Dear colleague,

One eighth of a bright frame is enough to convert your square-pad flare reading to that of a disc. Your chrome pads have a side of 2000 nm, taken at wafer scale, so the half-side is $a=1000$ nm. I write the scattered intensity per unit bright area, divided by the clear-field intensity, as $K/r^p$, with $r$ the distance from the pad centre. The premises are an opaque pad, a uniformly bright surround, scattered intensities that add, and no directly imaged light at the centre. The constant $K$ belongs to your scanner at 193 nm and is the same for both pad shapes.

\textbf{The one-cell model.} Put the origin at the pad centre and take $p=3$. Let the bright field end at a finite distance $b>a$. The square's cell is the trapezoid $a<x<b$, $0<y<x$. Its flare at the origin is
\begin{equation}
S=K\int_a^b dx\int_0^x\frac{dy}{(x^2+y^2)^{3/2}}
=K\int_a^b\frac{dx}{\sqrt2\,x^2}
=\frac{K}{\sqrt2}\left(\frac1a-\frac1b\right).
\end{equation}
The disc's cell is the sector $a<r<b$, $0<t<\pi/4$, where $t$ is the polar angle. It gives
\begin{equation}
D=K\int_0^{\pi/4}dt\int_a^b\frac{r\,dr}{r^3}
=\frac{\pi K}{4}\left(\frac1a-\frac1b\right).
\end{equation}
The bracket cancels in the ratio:
\begin{equation}
\frac SD=\frac{2\sqrt2}{\pi}=0.900.
\end{equation}

By symmetry, eight such cells make the full square frame or the full ring, so the ratio is unchanged. Letting $b\to\infty$ gives the pads in an unbounded bright field:
\begin{equation}
F_{\rm sq}=\frac{4\sqrt2\,K}{a},\qquad F_{\rm disc}=\frac{2\pi K}{a}.
\end{equation}

For numbers, I use an assumed $K=5$ nm and an assumed outer distance $b=4000$ nm. The flare, in percent of the clear-field intensity, is then

\begin{center}
\begin{tabular}{lccc}
Bright region & Square & Disc & Ratio\\
\hline
One cell & 0.265 & 0.295 & 0.900\\
Eight cells & 2.12 & 2.36 & 0.900\\
Unbounded field & 2.83 & 3.14 & 0.900
\end{tabular}
\end{center}

\textbf{The general statement.} For any $p>2$, substitute $y=x\tan t$ in the square's cell. Then $dy=x\,dt/\cos^2t$ and $x^2+y^2=x^2/\cos^2t$, so
\begin{equation}
S_p=K\int_a^b x^{1-p}\,dx\int_0^{\pi/4}\cos^{p-2}t\,dt,
\qquad
D_p=\frac{\pi K}{4}\int_a^b r^{1-p}\,dr.
\end{equation}
The two radial integrals are equal, which leaves
\begin{equation}
\frac{F_{\rm sq}}{F_{\rm disc}}=\frac{S_p}{D_p}
=\frac4\pi\int_0^{\pi/4}\cos^{p-2}t\,dt .
\end{equation}
This holds for every $b>a$. The condition $p>2$ makes the radial integral converge as $b\to\infty$. At $p=3$ the angular integral is $\sin(\pi/4)=1/\sqrt2$, and the general factor is that of the single cell.

The exponent $p$ runs from 2 to 4 in the plot of the ratio $F_{\rm sq}/F_{\rm disc}$, with the disc radius held equal to the half-side $a$. The ratio falls steadily from 1 at the lower limit, through 0.900 at $p=3$, to 0.818 at $p=4$. The faster the flare decays with distance, the more the square-pad reading falls below that of the disc.

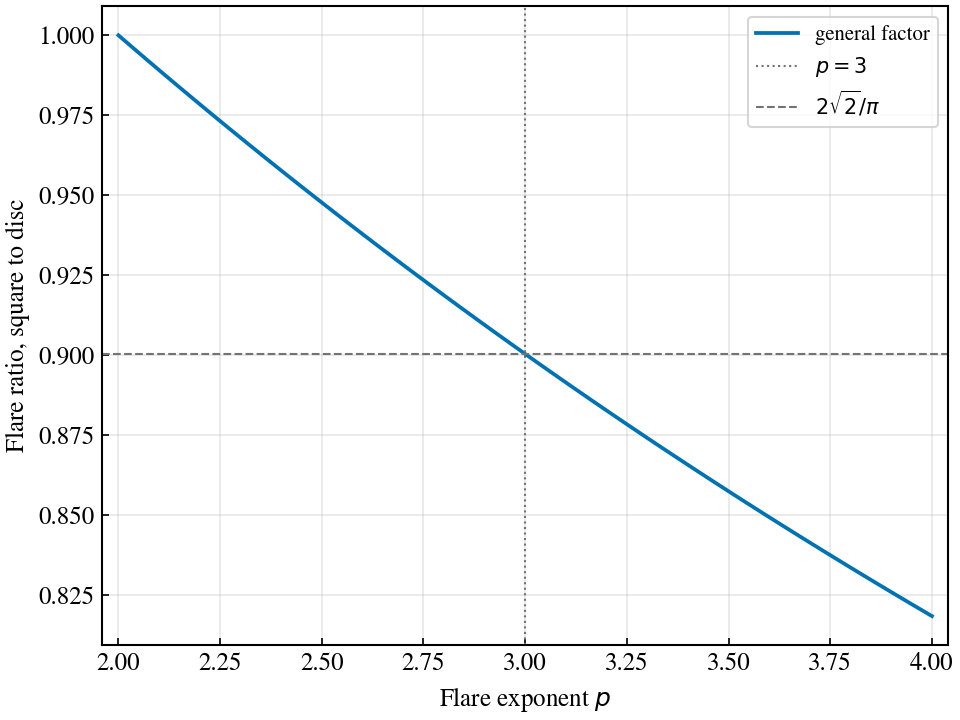

\textbf{What to do with your reading.} For $p=3$ and an unbounded bright field, divide the square-pad flare by 0.900 to get the flare of a disc of radius $a$. If you put the square-pad reading into the disc formula without this division, you obtain $F_{\rm sq}\,a/(2\pi)=4.50$ nm in the model, instead of the assumed $K=5$ nm. In an unbounded bright field with $p=3$, the disc that receives the same flare as your square has the larger radius
\begin{equation}
R=\frac{\pi a}{2\sqrt2}=1110\ \mathrm{nm}.
\end{equation}